# Pressure behind the leading edge of a wafer on a relaxing pad

Dear colleague,

A level wafer presses hardest on the pad where the pad has just come under it. Pad material there has had no time to relax, and material farther in has. For a pad that behaves as a standard linear solid, the pressure at distance $s$ behind first contact is

$$p(s)=d\left[k_i+(k_0-k_i)\,e^{-s/(V\tau)}\right].$$

Here $d$ is the compression depth, $V$ the sliding speed, $k_0$ and $k_i$ the instantaneous and relaxed stiffnesses, and $\tau$ the stress relaxation time. Below I derive this law, fix $d$ from the applied load, and work out a sapphire polish at 0.3 m/s.

## Premises and conventions

1. The wafer is a rigid disc of radius $R$ with a flat lower face and a square edge. The carrier holds it level and does not rotate it. The pad passes beneath it in a straight line at constant speed $V$.
2. The undeformed pad surface is flat. The pad is a bed of independent vertical columns, so the pressure on a column depends on the compression history of that column alone. Pad inertia is omitted, and friction does not change the vertical compression.
3. Each column is a linear standard solid with $k_0>k_i>0$. Stiffness means pressure per unit compression, so its unit is Pa/m.
4. A column arrives uncompressed and fully recovered from its previous pass.
5. The pad contact carries the whole normal load; the slurry carries none.

Compression $u$ and pressure $p$ are positive when the pad is squeezed. I use axes fixed to the wafer, with the origin at its centre, $x$ along the motion of the pad and $y$ across it. The leading edge is the arc where the pad enters, at negative $x$.

## Step 1: the law of one column

Represent the column by two arms in parallel. The first is a spring of stiffness $k_i$. The second is a spring of stiffness $k_1=k_0-k_i$ in series with a dashpot of coefficient $\eta$. Let $w$ be the compression of the dashpot. The spring in the second arm is then compressed by $u-w$, and the two elements of that arm carry the same pressure $q$:

$$q=k_1(u-w)=\eta\,\frac{dw}{dt}.$$

With $\tau=\eta/k_1$ this gives

$$\frac{dw}{dt}=\frac{u-w}{\tau},\qquad p=k_i u+k_1(u-w).$$

Differentiating $q=k_1(u-w)$ and inserting $dw/dt=q/(k_1\tau)$ yields

$$\frac{dq}{dt}+\frac{q}{\tau}=k_1\frac{du}{dt}.$$

Since $p=k_iu+q$, adding $p$ and $\tau\,dp/dt$ gives the equivalent law

$$p+\tau\frac{dp}{dt}=k_i u+\tau k_0\frac{du}{dt}.$$

This equation identifies the time constant that belongs in the result. At fixed $u$, the pressure approaches $k_iu$ with time constant $\tau$. At fixed $p$, the compression approaches $p/k_i$ with the longer time constant $\tau k_0/k_i$. A test at held compression therefore supplies $\tau$ directly, while a creep time must first be multiplied by $k_i/k_0$.

## Step 2: entry under the edge

A square edge imposes the compression suddenly. To see what the dashpot does during the jump, first let the compression rise linearly from $0$ to $d$ during a short time $\theta$, starting at $t=0$, and then stay at $d$.

Multiply the equation for $q$ by $e^{t/\tau}$. Its left side becomes the derivative of $q\,e^{t/\tau}$. Premise 4 gives $q=0$ at $t=0$, so for $t\ge\theta$

$$q(t)=k_1\int_0^\theta e^{-(t-t')/\tau}\,\frac{d}{\theta}\,dt'
=k_1 d\,\frac{\tau}{\theta}\left(e^{\theta/\tau}-1\right)e^{-t/\tau}.$$

As $\theta\to0$, the factor $(\tau/\theta)(e^{\theta/\tau}-1)$ tends to $1$. Hence, for $t>0$,

$$q(t)=k_1d\,e^{-t/\tau}.$$

The entry zone itself carries no load in this limit. During the rise $0\le w\le u\le d$, so the pressure there is at most $k_0d$, while the width of the zone, $V\theta$, tends to zero.

Adding the first arm, whose pressure is $k_id$, gives

$$p(t)=d\left[k_i+(k_0-k_i)e^{-t/\tau}\right].$$

## Step 3: from time to position

A column that entered at $t=0$ has travelled $s=Vt$ along the sliding direction. Every column has the same history after entry, so the pressure field is steady in the wafer axes. Substituting $t=s/V$ and defining the relaxation length $\ell=V\tau$, we obtain

$$\boxed{p(s)=d\left[k_i+(k_0-k_i)e^{-s/\ell}\right],\qquad \ell=V\tau}$$

for every point under the wafer. For the disc, the distance from first contact is

$$s=x+\sqrt{R^2-y^2}.$$

It is measured along the sliding line through the point, not radially from the rim.

The pressure just inside the edge is $k_0d$. The excess over $k_id$ falls by a factor $e$ in each length $\ell$. Because $k_i>0$, the pressure stays positive, so no column loses contact before it leaves the wafer. This agrees with the compression $d$ assumed over the whole face.

The speed in $\ell$ is the speed at which pad material passes the wafer outline. Suppose the disc also spins about its fixed centre. Its outline and its level lower face are unchanged, and so is the compression history of each column. The formula then keeps the same $V$, although the local sliding speed now includes the spin.

## Step 4: the depth set by the load

If the carrier applies a load instead of a depth, $d$ follows from force balance. Let $P$ be the total normal force divided by $\pi R^2$, and let $G$ be the average of $e^{-s/\ell}$ over the disc. Averaging the boxed result gives

$$P=d\,(k_i+k_1G),\qquad d=\frac{P}{k_i+k_1G}.$$

To find $G$, cut the disc into strips along the sliding direction. Put $y=R\sin\varphi$, so that a strip has length $2R\cos\varphi$ and width $R\cos\varphi\,d\varphi$. Along one strip,

$$\int_0^{2R\cos\varphi}e^{-s/\ell}\,ds=\ell\left(1-e^{-\beta\cos\varphi}\right),\qquad \beta=\frac{2R}{\ell}.$$

Multiply by the strip width, integrate over $-\pi/2<\varphi<\pi/2$, and divide by $\pi R^2$. The integrand is even and $\ell/R=2/\beta$, so

$$G=\frac{4}{\pi\beta}\int_0^{\pi/2}\cos\varphi\left(1-e^{-\beta\cos\varphi}\right)d\varphi.$$

The pressure relative to its mean is therefore

$$\frac{p(s)}{P}=\frac{k_i+k_1e^{-s/\ell}}{k_i+k_1G}.$$

Two consequences follow.

**Speed at fixed load.** At each $s>0$, $e^{-s/\ell}$ rises with $\ell$, so $G$ rises with $V$. It tends to $0$ for slow sliding and to $1$ for fast sliding. The edge ratio $p(0)/P=k_0/(k_i+k_1G)$ therefore falls from $k_0/k_i$ towards $1$ as the speed rises. Slower sliding gives a higher and narrower pressure peak at the same load.

**The line of mean pressure.** Setting $p(s)=P$ gives $e^{-s/\ell}=G$, or

$$s_*=\ell\ln\frac1G.$$

This distance does not depend on either stiffness. Since $G$ is an average of values between $e^{-\beta}$ and $1$, $s_*$ lies between $0$ and $2R$. You can thus estimate $\tau$ from the position of the mean-pressure line without knowing $k_0$ or $k_i$.

## Step 5: what it takes to keep the wafer level

The pressure is higher towards the leading edge, so its resultant acts ahead of the centre. Let $a$ be this forward offset:

$$a=-\frac{\int x\,p\,dA}{\int p\,dA}.$$

The uniform part $k_id$ contributes nothing to the numerator, by symmetry. For the other part, take a strip of half-length $c=R\cos\varphi$ and write $x=s-c$. Integration by parts gives

$$\int_0^{2c}(s-c)e^{-s/\ell}ds=\ell^2\left(1-e^{-2c/\ell}\right)-c\ell\left(1+e^{-2c/\ell}\right).$$

This is negative, because the decreasing exponential gives more weight to the forward half of the strip. Summing the strips, reversing the sign and dividing by $\pi R^3$ defines

$$M=\frac{2}{\pi}\int_0^{\pi/2}\cos\varphi\left[\frac{2\cos\varphi}{\beta}\left(1+e^{-\beta\cos\varphi}\right)-\frac{4}{\beta^2}\left(1-e^{-\beta\cos\varphi}\right)\right]d\varphi.$$

With $\int p\,dA=\pi R^2d(k_i+k_1G)$, the offset is

$$a=R\,\frac{k_1M}{k_i+k_1G}.$$

Friction acts in the contact plane and has no moment about the $y$ axis in that plane. The carrier and the weight together must therefore balance the moment $\pi R^2Pa$ of the pad pressure. Premise 1 requires a carrier that supplies this balance.

## Step 6: when a returning column counts as fresh

Premise 4 can be tested within the same model. Under the wafer, $w$ relaxes towards $d$ from below, so $w\le d$ when the column leaves. Outside the wafer $p=0$, which gives $u=k_1w/k_0$. The dashpot law becomes

$$\frac{dw}{dt}=-\frac{k_i}{k_0\tau}\,w.$$

After a time $T$ away from the wafer, the remaining dashpot compression is at most $d\,e^{-k_iT/(k_0\tau)}$. On re-entry the edge pressure is $k_0d-k_1w$. Its fractional reduction below $k_0d$ therefore obeys

$$\frac{k_1w}{k_0d}\le\frac{k_1}{k_0}\,e^{-k_iT/(k_0\tau)}.$$

The bound holds on every pass, since each pass again ends with $w\le d$. The time that governs recovery is $\tau k_0/k_i$, not $\tau$.

## Numerical illustration: sapphire at low speed

Take a c-plane sapphire wafer of radius 50 mm and thickness 0.65 mm, under a mean pressure of 30 kPa, with the pad passing at 0.3 m/s. For the pad I assume $k_0=$ 10 GPa/m, $k_i=$ 6 GPa/m and $\tau=$ 0.1 s. I also assume that a column spends $T=$ 2 s away from the wafer between passes. The pressures below are results of this model pad.

First, the through-thickness part of the rigidity premise. Let a rigid flat holder back the wafer. A laterally clamped sapphire column under pressure $p$ shortens by $ph/C_{33}$, where $h$ is the wafer thickness and $C_{33}$ the elastic constant along the c axis. At the edge pressure $k_0d$, this shortening is a fraction $k_0h/C_{33}$ of the pad compression. With the compiled value $C_{33}=$ 500.9 GPa (Oses 2018), the fraction is 1.30 × 10⁻⁵. The absence of bending remains a premise.

Next, recovery. The bound of Step 6 gives a fractional loss of edge pressure of at most 2.46 × 10⁻⁶, so the assumed time away is long enough for premise 4 at that level.

The relaxation length and the disc average are

$$\ell=V\tau,\qquad \beta=2R/\ell,$$

with values $\ell=$ 30 mm, $\beta=$ 3.33 and $G=$ 0.342. The load balance then gives $d=$ 4.07 µm.

Along the diameter parallel to the sliding direction, the pressure is:

| Distance from first contact, mm | Pressure, kPa | Pressure divided by mean |
|---:|---:|---:|
| 0 | 40.7 | 1.36 |
| 10 | 36.1 | 1.20 |
| 30 | 30.4 | 1.01 |
| 60 | 26.6 | 0.888 |
| 100 | 25.0 | 0.834 |

The first row is the limit just inside the leading edge, and the last is the limit just inside the trailing edge. The pressure equals its mean at $s_*=$ 32.2 mm. The resultant acts $a=$ 3.17 mm ahead of the wafer centre, and the carrier and weight must balance a moment of 0.746 N m to keep the wafer level.

Step 4 is illustrated by the pressure along the same diameter at three sliding speeds, with the mean pressure held at 30 kPa and the wafer radius, $k_0$, $k_i$ and $\tau$ as above. Slower sliding gives a higher and narrower peak at the leading edge, and the point where the pressure equals its mean lies closer to that edge.

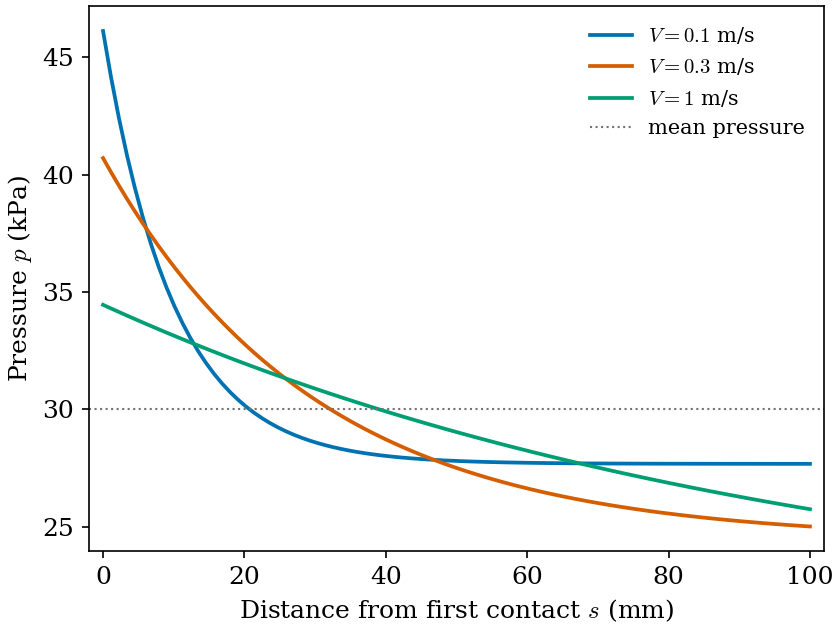

For this model pad, the leading-edge pressure is thus 40.7 kPa under a mean pressure of 30 kPa, and the excess over the relaxed pressure $k_id$ decays over 30 mm.